# Zero-field levels and effective g values of the D, E spin Hamiltonian

## Statement

A magnetic ion of spin $S$ has the zero-field Hamiltonian

$$H = D\left[S_z^2-\tfrac13 S(S+1)\right]+E\,(S_x^2-S_y^2),$$

with dimensionless spin operators and real energies $D$ and $E$, not both zero. A magnetic field $\mathbf B$ adds $g_0\mu_B\,\mathbf B\cdot\mathbf S$ with an isotropic $g_0$. Numerical g values below use the assumed value $g_0=$ 2. The abbreviations are $\beta=g_0\mu_B B$, $\lambda=E/D$ and $R=\sqrt{D^2+3E^2}$.

1. The axes can be named so that $0\le\lambda\le\frac13$.
2. For $S=1$ the levels are $-\frac23D$ and $\frac13D\pm E$.
3. For $S=\frac32$ there are two doublets at $\pm R$, a splitting of $2R$.
4. For $S=\frac52$ and $\lambda=0$ the doublet $m=\pm\frac12$ has $(g_x,g_y,g_z)=(6,6,2)$.
5. For $S=\frac52$ and $\lambda=\frac13$ the middle doublet has the isotropic value $g=\frac{30}{7}$.

An effective g value describes a doublet to first order in the field: with $\mathbf B$ along axis $i$, the doublet splits by $g_i\mu_BB$, with $g_i\ge0$. The premise is that $\beta$ is small compared with the distance to the other levels.

## Problem 1. The range of E/D

**Show that the axes can be named so that $0\le E/D\le\frac13$, and find the proper parameters of a Hamiltonian that is first written with $E=D$.**

**Solution.** Since $S_x^2+S_y^2+S_z^2=S(S+1)$, the Hamiltonian equals

$$H=D_xS_x^2+D_yS_y^2+D_zS_z^2,$$

$$D_x=-\tfrac13D+E,\qquad D_y=-\tfrac13D-E,\qquad D_z=\tfrac23D .$$

The three principal values add up to zero. Conversely,

$$D=\tfrac32D_z,\qquad E=\tfrac12(D_x-D_y).$$

Any permutation of the axis names can be made by a rotation, if necessary with one axis reversed, because $H$ contains only squares. Name as $z$ the axis whose principal value has the largest magnitude. Then $D_z\neq0$, and we may define

$$a=-D_x/D_z,\qquad b=-D_y/D_z,\qquad a+b=1 .$$

Neither $a$ nor $b$ exceeds 1 in magnitude. If $a$ were negative, $b=1-a$ would exceed 1; the same holds with $a$ and $b$ exchanged. Both therefore lie between 0 and 1. Name the remaining axes so that $b\ge a$. Then

$$\frac ED=\frac{D_x-D_y}{3D_z}=\frac{b-a}{3},\qquad 0\le\frac ED\le\frac13 .$$

The lower end is the axial case $D_x=D_y$. The upper end has $D_x=0$ and $D_y=-D_z$.

For $E=D$ the principal values are $(\frac23D,-\frac43D,\frac23D)$. The largest magnitude belongs to $y$. Taking this axis as the new $z$ gives $D'=-2D$ and $E'=0$: the Hamiltonian is axial.

The combination $R$ does not depend on the naming, because

$$D_x^2+D_y^2+D_z^2=\tfrac23D^2+2E^2=\tfrac23R^2 .$$

## Problem 2. Levels for S = 1

**Show that the levels for $S=1$ are $-\frac23D$ and $\frac13D\pm E$, and find how they move in a field along $z$.**

**Solution.** With $S_\pm=S_x\pm iS_y$,

$$S_x^2-S_y^2=\tfrac12(S_+^2+S_-^2).$$

The $E$ term thus connects states whose $m$ differs by 2. For $S=1$ it connects $m=1$ with $m=-1$, and $\langle1|S_+^2|{-1}\rangle=2$ makes the element equal to $E$. The state $m=0$ stands alone with energy $-\frac23D$. In the pair $m=\pm1$, including the field,

$$\begin{pmatrix}\frac13D+\beta&E\\E&\frac13D-\beta\end{pmatrix}$$

has the eigenvalues $\frac13D\pm\sqrt{E^2+\beta^2}$. At $\beta=0$ they are $\frac13D\pm E$.

For $E\ne0$ the pair has no shift linear in a small field along $z$. For $E=0$ it splits by $2\beta$, which corresponds to $g_z=2g_0$.

## Problem 3. A doublet as an effective spin one-half

**Let $S$ be half-integer. Show that a twofold level of $H$ has, for a field direction $\mathbf n$, the effective value $g=\sqrt{g_x^2n_x^2+g_y^2n_y^2+g_z^2n_z^2}$, and express the $g_i$ by its states.**

**Solution.** The Hamiltonian connects $m$ with $m\pm2$. For half-integer $S$ the numbers $m$ and $-m$ differ by an odd integer, so they belong to different blocks of $H$. The elements of $H$ are real and unchanged when every $m$ is replaced by $-m$, so the two blocks have equal eigenvalues. If an eigenvalue is simple within its block, its doublet is spanned by

$$\psi=\sum_m c_m|m\rangle,\qquad \psi'=\sum_m c_m|{-m}\rangle,$$

where $m$ runs over one block and the $c_m$ are real and normalised.

The operator $S_z$ is diagonal in this basis, with elements $s_z=\sum_m m\,c_m^2$ and $-s_z$. The operators $S_x$ and $S_y$ change $m$ by 1, so they have no diagonal elements here. The element $\langle\psi|S_x|\psi'\rangle=s_x$ is real, and $\langle\psi|S_y|\psi'\rangle=-is_y$ is imaginary. Within the doublet the spin components are therefore $s_x\sigma_x$, $s_y\sigma_y$ and $s_z\sigma_z$, with Pauli matrices $\sigma_i$.

First-order degenerate perturbation theory diagonalises

$$\beta\,(n_xs_x\sigma_x+n_ys_y\sigma_y+n_zs_z\sigma_z).$$

Its two eigenvalues differ by $2\beta\sqrt{n_x^2s_x^2+n_y^2s_y^2+n_z^2s_z^2}$. This is the stated formula with

$$g_i=2g_0|s_i| .$$

Multiplying $D$ and $E$ by a common nonzero factor leaves the states unchanged. The g values thus depend on $\lambda$, with the doublets identified by their states.

## Problem 4. Levels and g values for S = 3/2

**Show that the levels for $S=\frac32$ are $\pm R$ and that their effective g values are**

$$g_z=g_0\left|1\pm\frac{2D}{R}\right|,\quad g_x=g_0\left|1\pm\frac{3E-D}{R}\right|,\quad g_y=g_0\left|1\mp\frac{3E+D}{R}\right|,$$

**with the upper signs for the level $+R$.**

**Solution.** The diagonal elements are $D$ for $m=\pm\frac32$ and $-D$ for $m=\pm\frac12$. The ladder elements give $\langle\frac32|S_+^2|{-\frac12}\rangle=2\sqrt3$. In the order $m=\frac32,-\frac12$ one block is

$$\begin{pmatrix}D&\sqrt3E\\\sqrt3E&-D\end{pmatrix}.$$

Its square is $R^2$ times the unit matrix and its trace is zero, so its eigenvalues are $\pm R$. The second block has the same ones. The splitting is

$$2R=2\sqrt{D^2+3E^2}.$$

Set $\cos2\alpha=D/R$ and $\sin2\alpha=\sqrt3E/R$. The upper state has the components $(\cos\alpha,\sin\alpha)$, and the lower one $(-\sin\alpha,\cos\alpha)$. For the upper state

$$s_z=\tfrac32\cos^2\alpha-\tfrac12\sin^2\alpha=\tfrac12+\cos2\alpha=\tfrac12+\frac DR .$$

For the lower state the sign of $\cos2\alpha$ is reversed. Problem 3 then gives $g_z$.

The other two components need no new matrix elements. Since $2D=3D_z$, the result reads $g_z=g_0|1\pm3D_z/R|$. Any axis can be named $z$, and $R$ keeps its value, as Problem 1 showed. Hence $g_i=g_0|1\pm3D_i/R|$ for every principal axis. Inserting $3D_x=3E-D$ and $3D_y=-3E-D$ completes the proof.

In the axial case $E=0$ the doublets are

| doublet | energy | $g_x=g_y$ | $g_z$ |
|---|---|---|---|
| $m=\pm\frac12$ | $-D$ | $2g_0$ | $g_0$ |
| $m=\pm\frac32$ | $+D$ | $0$ | $3g_0$ |

## Problem 5. Levels for S = 5/2 and the axial doublets

**Find the equation for the levels of $S=\frac52$, and show that the axial doublet $m=\pm\frac12$ has $g=(6,6,2)$.**

**Solution.** The diagonal elements are $\frac{10}3D$, $-\frac23D$ and $-\frac83D$ for $|m|=\frac52,\frac32,\frac12$. The ladder elements are $\langle\frac52|S_+^2|\frac12\rangle=2\sqrt{10}$ and $\langle\frac12|S_+^2|{-\frac32}\rangle=6\sqrt2$. In the order $m=\frac52,\frac12,-\frac32$ the block is

$$M=\begin{pmatrix}\frac{10}3D&\sqrt{10}E&0\\\sqrt{10}E&-\frac83D&3\sqrt2E\\0&3\sqrt2E&-\frac23D\end{pmatrix}.$$

Its trace is zero. The sum of its principal two-by-two minors is $-\frac{28}3(D^2+3E^2)$, and its determinant is $\frac{160}{27}D(D^2-9E^2)$. The levels $\varepsilon$ therefore obey

$$\varepsilon^3-\tfrac{28}{3}(D^2+3E^2)\,\varepsilon-\tfrac{160}{27}D\,(D^2-9E^2)=0,$$

and each root is a doublet.

Let $(a,b,c)$ be a normalised eigenvector of $M$. The elements of $S_x$ between neighbouring $m$ are $\frac12\sqrt5$ for $\frac32,\frac52$, then $\sqrt2$ for $\frac12,\frac32$, and $\frac32$ for $-\frac12,\frac12$. With the definitions of Problem 3,

$$s_z=\tfrac12(5a^2+b^2-3c^2),$$

$$s_x=\sqrt5\,ac+\tfrac32b^2+2\sqrt2\,bc,\qquad s_y=\sqrt5\,ac+\tfrac32b^2-2\sqrt2\,bc .$$

The last term changes sign for $S_y$ because it comes from lowering steps, while the other two come from raising steps.

For $E=0$ the doublet $m=\pm\frac12$ has $b=1$ and $a=c=0$. This gives $s_x=s_y=\frac32$ and $s_z=\frac12$, so

$$(g_x,g_y,g_z)=(3g_0,3g_0,g_0)=(6,6,2).$$

The doublets $m=\pm\frac32$ and $m=\pm\frac52$ have $g_x=g_y=0$, with $g_z=3g_0=6$ and $g_z=5g_0=10$. The triple $(6,6,2)$ thus belongs to one of the three axial doublets. It is the lowest for $D>0$ and the highest for $D<0$.

## Problem 6. The isotropic doublet at E/D = 1/3

**Show that for $S=\frac52$ and $E=\frac13D$ the middle doublet has $g=\frac{30}7$ in every field direction.**

**Solution.** At $E=\frac13D$ the constant term of the cubic vanishes and $D^2+3E^2=\frac43D^2$. The levels are

$$\varepsilon=0,\qquad \varepsilon=\pm\tfrac43\sqrt7\,|D| .$$

The middle level lies at zero. The first row of $M$ acting on its vector gives $b=-\sqrt{10}\,a$, and the third row gives $c=\frac32\sqrt2\,b=-3\sqrt5\,a$. The second row is then satisfied as well. Normalisation requires $a^2(1+10+45)=1$, so $a^2=\frac1{56}$.

The expressions of Problem 5 become

$$s_z=\frac{5+10-135}{2\cdot56}=-\frac{15}{14},$$

$$s_x=\frac{-15+15+60}{56}=\frac{15}{14},\qquad s_y=\frac{-15+15-60}{56}=-\frac{15}{14}.$$

All three magnitudes agree. By Problem 3 the value of $g$ is the same in every direction:

$$g=2g_0\cdot\frac{15}{14}=\frac{15}{7}g_0=\frac{30}{7}.$$

As a decimal this is 4.286.

This doublet is not the continuation of the one with $(6,6,2)$. For $E\neq0$ the off-diagonal elements of $M$ are nonzero, so the first component of an eigenvector fixes the other two, and every eigenvalue of $M$ is simple. At $E=0$ the three diagonal elements differ. The levels therefore keep their order as $\lambda$ goes from 0 to $\frac13$. The middle level at $\lambda=0$ is $m=\pm\frac32$, and this is the doublet that becomes isotropic.

The three curves meet at $\lambda=\frac13$, where the middle doublet reaches the common value $g=\frac{30}7$. They show its $g_x$, $g_y$ and $g_z$ for $S=\frac52$ as functions of $\lambda$, with $g_0=$ 2 held fixed. At the axial end $g_x$ and $g_y$ start from zero and $g_z$ from 6.

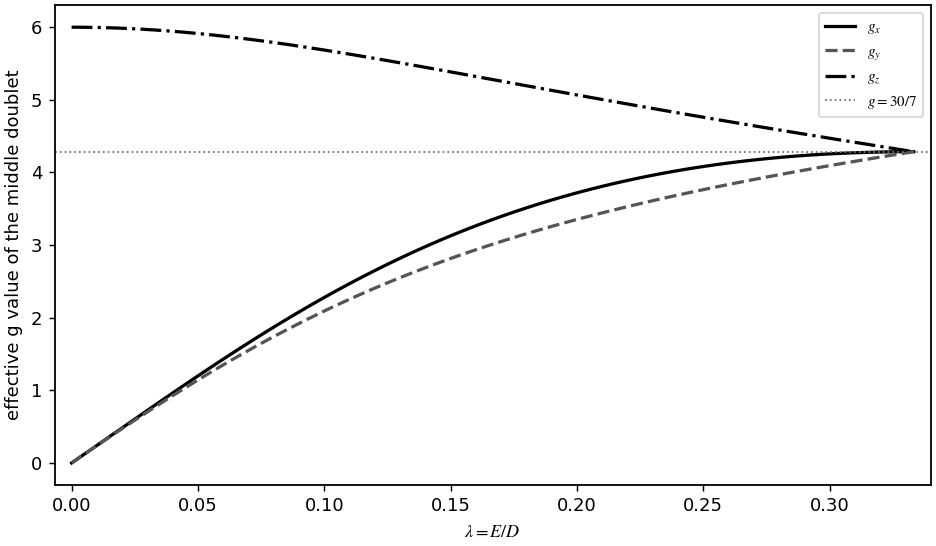

## Problem 7. A model ion with S = 3/2 on a threefold axis

**A model ion with $S=\frac32$ sits on a threefold axis along $z$. Its assumed parameters are $2|D|/h=$ 10 GHz and $g_0=$ 2. Find the zero-field splitting, the effective g values, the level crossings for a field along $z$, and the doublet splittings in a perpendicular field of 10 mT.**

**Solution.** A threefold axis makes the two perpendicular principal values equal, so $E=0$. Problem 4 gives the zero-field splitting $2R=2|D|$, that is 10 GHz or 0.0414 meV, with $|D|/h=$ 5.00 GHz. An oscillating field along $x$ at the frequency $2|D|/h$ couples the doublets, since $\langle\frac32|S_x|\frac12\rangle=\frac12\sqrt3$ is nonzero.

The assumed magnitude does not fix the sign of $D$. For $D<0$ the doublet $m=\pm\frac32$ is the lower one, and for $D>0$ it is the upper one. In both cases

- $m=\pm\frac12$ has $(g_x,g_y,g_z)=(4,4,2)$;
- $m=\pm\frac32$ has $(g_x,g_y,g_z)=(0,0,6)$.

**Field along z.** The energies are $D(m^2-\frac54)+\beta m$. For $D>0$ the state $m=-\frac32$ meets $m=\frac12$ at $\beta=D$ and $m=-\frac12$ at $\beta=2D$. For $D<0$ the same fields follow with all $m$ reversed. The crossings lie at

$$B_1=\frac{|D|}{g_0\mu_B},\qquad B_2=2B_1,$$

which are 179 mT and 357 mT.

**Field along x.** The sums and differences of $|m\rangle$ and $|{-m}\rangle$ separate the problem into two blocks,

$$\begin{pmatrix}D&\frac12\sqrt3\,\beta\\\frac12\sqrt3\,\beta&-D\pm\beta\end{pmatrix}.$$

The upper sign gives the energies $\frac12\beta\pm\sqrt{D^2-D\beta+\beta^2}$, and the lower sign gives $-\frac12\beta\pm\sqrt{D^2+D\beta+\beta^2}$. Take $D>0$ and $\beta<D$. The doublet that starts from $m=\pm\frac12$ then splits by

$$\Delta_{1/2}=\beta+\sqrt{D^2+D\beta+\beta^2}-\sqrt{D^2-D\beta+\beta^2},$$

and the one from $m=\pm\frac32$ by

$$\Delta_{3/2}=\beta-\sqrt{D^2+D\beta+\beta^2}+\sqrt{D^2-D\beta+\beta^2}.$$

Expansion in $\beta/D$ yields

$$\Delta_{1/2}=2\beta-\frac{3\beta^3}{8D^2}+\dots,\qquad \Delta_{3/2}=\frac{3\beta^3}{8D^2}+\dots$$

The linear terms reproduce $g_x=2g_0$ and $g_x=0$. Reversing both $D$ and the field turns the Hamiltonian into its negative, while reversing the field alone leaves the spectrum unchanged. The splittings are therefore the same for $D<0$, with $|D|$ in place of $D$.

At 10 mT the effective value $g_x=4$ predicts $\Delta_{1/2}/h=$ 0.55985 GHz, and the full expression gives 0.55952 GHz. The other doublet splits by $\Delta_{3/2}/h=$ 0.329 MHz, which comes from terms beyond first order in the field.